RF output power loss from knee walkout

Current collapse lowers the largest current that a transistor can carry. Knee walkout raises the lowest drain voltage at which it can carry that current. For a class A stage at fixed drain bias V_D, with maximum current I_max and knee voltage V_k, the largest RF output power is

P = I_max (V_D − V_k)/4.   (1)

If collapse removes a current ΔI and moves the knee out by ΔV_k, the largest power becomes P′, with

P′/P = (1 − ΔI/I_max) (1 − ΔV_k/(V_D − V_k)).   (2)

Equation (2) requires that both the load and the quiescent current are re-optimised, and that the knee stays at or below V_D/2. We derive it first from the load line and then from an energy balance.

The model

Let v and i be the voltage and current at the intrinsic drain, with any output capacitance counted as part of the load. The gate can place the device at any point of the region

0 ≤ i ≤ I_max,   v ≥ R_on i,   (3)

where R_on is the on-resistance. The corner of this region is the knee, at V_k = R_on I_max.

We represent an unpassivated GaN high electron mobility transistor (HEMT) by a model in which electrons trapped at the surface deplete part of the two-dimensional electron gas. The trapped charge is taken as frozen during an RF period, and its whole effect is to change the boundary of region (3). Primes mark the collapsed state:

I_max′ = I_max − ΔI,   V_k′ = V_k + ΔV_k,

with 0 ≤ ΔI < I_max and ΔV_k ≥ 0. The dynamic on-resistance is R_on′ = V_k′/I_max′, so

R_on′/R_on = (1 + ΔV_k/V_k)/(1 − ΔI/I_max).   (4)

The knee therefore walks out when the on-resistance rises by more than the factor I_max/I_max′.

The drain is fed through an ideal choke and coupled to a linear load through an ideal blocking capacitor. Angle brackets denote an average over one period. The choke fixes ⟨v⟩ = V_D, and the supply delivers the mean current I_Q = ⟨i⟩, which is the quiescent current. Class A means here that i is a constant plus a sinusoid and that the operating point stays inside region (3), with the gate drive shaped as needed. The breakdown voltage is taken to exceed 2V_D.

Derivation 1: the load line

Take a resistive load R_L and write θ = ωt, where ω is the angular frequency. The waveforms are

i = I_Q + I_1 cos θ,   v = V_D − V_1 cos θ,   V_1 = R_L I_1,

with I_1 and V_1 the peak amplitudes. Since ⟨cos² θ⟩ = 1/2, the load receives

P_out = V_1 I_1/2.   (5)

In the plane of v and i, the operating point moves along a straight segment, the load line. One end has the peak current I_p = I_Q + I_1 and the lowest voltage v_min = V_D − V_1. The other end has the trough current I_t = I_Q − I_1. In these variables equation (5) reads

P_out = (I_p − I_t)(V_D − v_min)/4.   (6)

The voltage falls as the current rises, so the whole segment lies in region (3) when

I_t ≥ 0,   I_p ≤ I_max,   v_min ≥ R_on I_p.

Quiescent current, drive level and load resistance are three adjustments, and they let us choose I_t, I_p and v_min independently. At a given I_p, equation (6) is largest for I_t = 0 and v_min = R_on I_p. This leaves a function of one variable:

P_out = I_p (V_D − R_on I_p)/4,   dP_out/dI_p = (V_D − 2R_on I_p)/4.   (7)

If V_D ≥ 2V_k, the derivative is non-negative all the way to I_p = I_max. The best load line then ends at the knee, and substituting I_p = I_max gives equation (1). The settings that achieve it are

I_Q = I_1 = I_max/2,   V_1 = V_D − V_k,   R_L = R_opt = 2(V_D − V_k)/I_max.   (8)

The peak drain voltage is 2V_D − V_k, which is below the breakdown voltage.

The collapsed device has a region of the same form. For V_D ≥ 2V_k′ the same argument gives

P′ = (I_max − ΔI)(V_D − V_k − ΔV_k)/4.

Dividing by equation (1) gives P′/P = F_I F_V, where

F_I = 1 − ΔI/I_max,   F_V = 1 − ΔV_k/(V_D − V_k).

This is equation (2). F_I is the fraction of the current swing that survives, and F_V is the fraction of the voltage swing. By equation (8), the quiescent current must be multiplied by F_I and the load resistance by F_V/F_I.

Derivation 2: energy balance and a bound on the heat

The second route draws no load line and lets the load be complex. It finds a ceiling on the power from averages and then shows that the ceiling is reached.

The choke and capacitor are lossless, so the load receives the supply power less the heat produced in the transistor:

P_out = V_D I_Q − ⟨v i⟩.   (9)

Define the voltage headroom w = v − R_on i. Region (3) requires w ≥ 0, and the mean headroom is w_0 = V_D − R_on I_Q. Let σ_i and σ_w be the root-mean-square deviations of i and w from their means, and let C = ⟨(i − I_Q)(w − w_0)⟩ be their covariance. The heat is then

⟨v i⟩ = R_on ⟨i²⟩ + ⟨w i⟩ = R_on (I_Q² + σ_i²) + w_0 I_Q + C.

The terms R_on I_Q² and w_0 I_Q add up to V_D I_Q, which cancels the supply power in equation (9). The Cauchy–Schwarz inequality gives −C ≤ σ_i σ_w, so

P_out = −C − R_on σ_i² ≤ σ_i σ_w − R_on σ_i².   (10)

Next we limit the two deviations. Suppose that i and w each have extremes lying κ times their root-mean-square deviation above and below their mean; κ is the crest factor. In class A this holds with κ = √2 for any load phase, because w is a constant plus a sum of sinusoids of one frequency. The conditions i ≥ 0, i ≤ I_max and w ≥ 0 become

κσ_i ≤ I_Q,   κσ_i ≤ I_max − I_Q,   κσ_w ≤ V_D − R_on I_Q.

Write x = κσ_i. Adding the first two inequalities gives x ≤ I_max/2. Combining the first and third gives κσ_w ≤ V_D − R_on x. Inequality (10) becomes

κ² P_out ≤ x (V_D − 2R_on x).

With V_k = R_on I_max, the right side can be rewritten as

x (V_D − 2R_on x) = I_max (V_D − V_k)/2 − (I_max/2 − x)(V_D − V_k − 2R_on x).

In the last product the first factor is non-negative. The second is at least V_D − 2V_k, because 2R_on x ≤ V_k. For V_D ≥ 2V_k the product is thus non-negative, and

P_out ≤ I_max (V_D − V_k)/(2κ²).   (11)

To reach this ceiling, take a periodic shape f with zero mean, extremes ±1 and ⟨f²⟩ = 1/κ². Let the current fill its range, and let the headroom vanish at the current peak:

i = (I_max/2)(1 + f),   w = (V_D − V_k/2)(1 − f).

Both satisfy the conditions of region (3). The drain voltage is v = w + R_on i = V_D − (V_D − V_k) f. Its mean is V_D, and its alternating part is proportional to that of the current and opposite in sign, so a resistive load produces it. The heat is

⟨v i⟩ = V_D I_max/2 − I_max (V_D − V_k)/(2κ²),

and equation (9) then gives equality in (11). With f = cos θ and κ² = 2, this is equation (1).

For V_D ≥ 2V_k′, the collapsed device reaches its own ceiling, I_max′ (V_D − V_k′)/(2κ²). The ratio of the two ceilings is

P′/P = (I_max′/I_max) (V_D − V_k′)/(V_D − V_k),

which is equation (2). The crest factor has cancelled.

What each route assumes

Both routes use region (3) with its sharp knee, a fixed V_D, lossless feed and coupling, and a breakdown voltage above 2V_D. Both treat I_max′ and V_k′ as constants. The trapped charge must therefore be the same throughout the RF period and for all the loads, drive levels and quiescent currents among which the optimum is sought. Both compare two states that are each tuned for their largest power.

The load-line route assumes sinusoidal waveforms and a resistive load from the start, so it establishes the optimum among resistive loads. It also covers a knee beyond V_D/2. The derivative in equation (7), written for the collapsed state, then vanishes at I_p = V_D/(2R_on′), which is below I_max′, and

P′ = V_D²/(16R_on′)   for V_k′ > V_D/2.

In this range the dynamic on-resistance sets the power, and I_max′ drops out. The power exceeds I_max′ (V_D − V_k′)/4 by (V_D − 2V_k′)²/(16R_on′), so equation (2) would overstate the loss.

The energy route assumes nothing about the phase of the load. It thus proves that, for sinusoidal waveforms and V_D ≥ 2V_k, no complex load exceeds equation (1). In place of a waveform it assumes a crest factor, common to current and headroom and unchanged by collapse. Equation (2) therefore extends to other signals. For example, two equal tones f = (cos 3θ + cos 5θ)/2 in a resistive load have extremes ±1 and ⟨f²⟩ = 1/4, so κ = 2. Their mean power is half of equation (1), and collapse reduces it by the same factor F_I F_V.

Example: an unpassivated HEMT with 40 percent collapse

Take V_D = 28 V and ΔI/I_max = 40 percent. For the model device assume I_max = 1 A, V_k = 4 V and a walkout ΔV_k = 3 V. The results below belong to this model.

The collapsed device has I_max′ = 0.600 A and V_k′ = 7 V, which is below V_D/2. Its on-resistance has risen from 4 Ω to 11.7 Ω.

The two factors are F_I = 0.600 and F_V = 0.875, and their product is 0.525. The power falls from 6 W to 3.15 W. Expressed as −10 log₁₀(P′/P), the loss is 2.80 dB, the sum of 2.22 dB from the lost current and 0.58 dB from the walkout. The optimum load moves from 48 Ω to 70 Ω.

The drain efficiency at the optimum is P/(V_D I_Q) = (V_D − V_k)/(2V_D). It contains no current, so it changes by the factor F_V, from 42.9 percent to 37.5 percent.

The table keeps the same current collapse and varies the assumed walkout. Every row has V_k′ below V_D/2.

ΔV_k (V) | R_on′/R_on | P′/P | Loss (dB) | Optimum load (Ω)
0 | 1.67 | 0.600 | 2.22 | 80
3 | 2.92 | 0.525 | 2.80 | 70
6 | 4.17 | 0.450 | 3.47 | 60
9 | 5.42 | 0.375 | 4.26 | 50

Finally, suppose that the load stays at the original R_opt while the drive and quiescent current are readjusted. With I_Q = I_1, the load-line conditions make the largest amplitude I_1 the smaller of I_max′/2 and V_D/(R_opt + 2R_on′). The first is the smaller when F_I < F_V, as it is for ΔV_k = 3 V. The power R_opt I_1²/2 is then F_I² P = 2.16 W, a loss of 4.44 dB. Re-optimising the load recovers 1.64 dB of this and leaves the 2.80 dB of equation (2).

The power ratio P′/P is plotted against the walkout for the re-optimised load and for the original one, with V_D = 28 V, V_k = 4 V and the collapse held at 40 percent. The re-optimised power follows the straight line of equation (2) until the knee reaches V_D/2, at ΔV_k = 10 V, and lies above it thereafter. With the original load the ratio stays at F_I² = 0.36 up to ΔV_k = 9.6 V, where F_V = F_I and re-optimising gains nothing, and then falls.

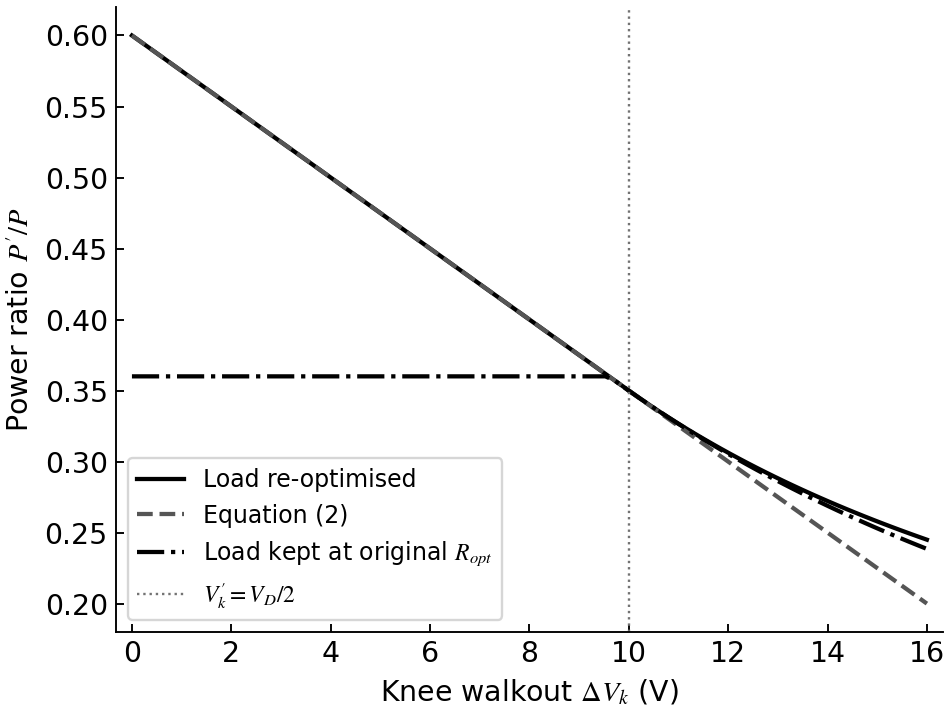

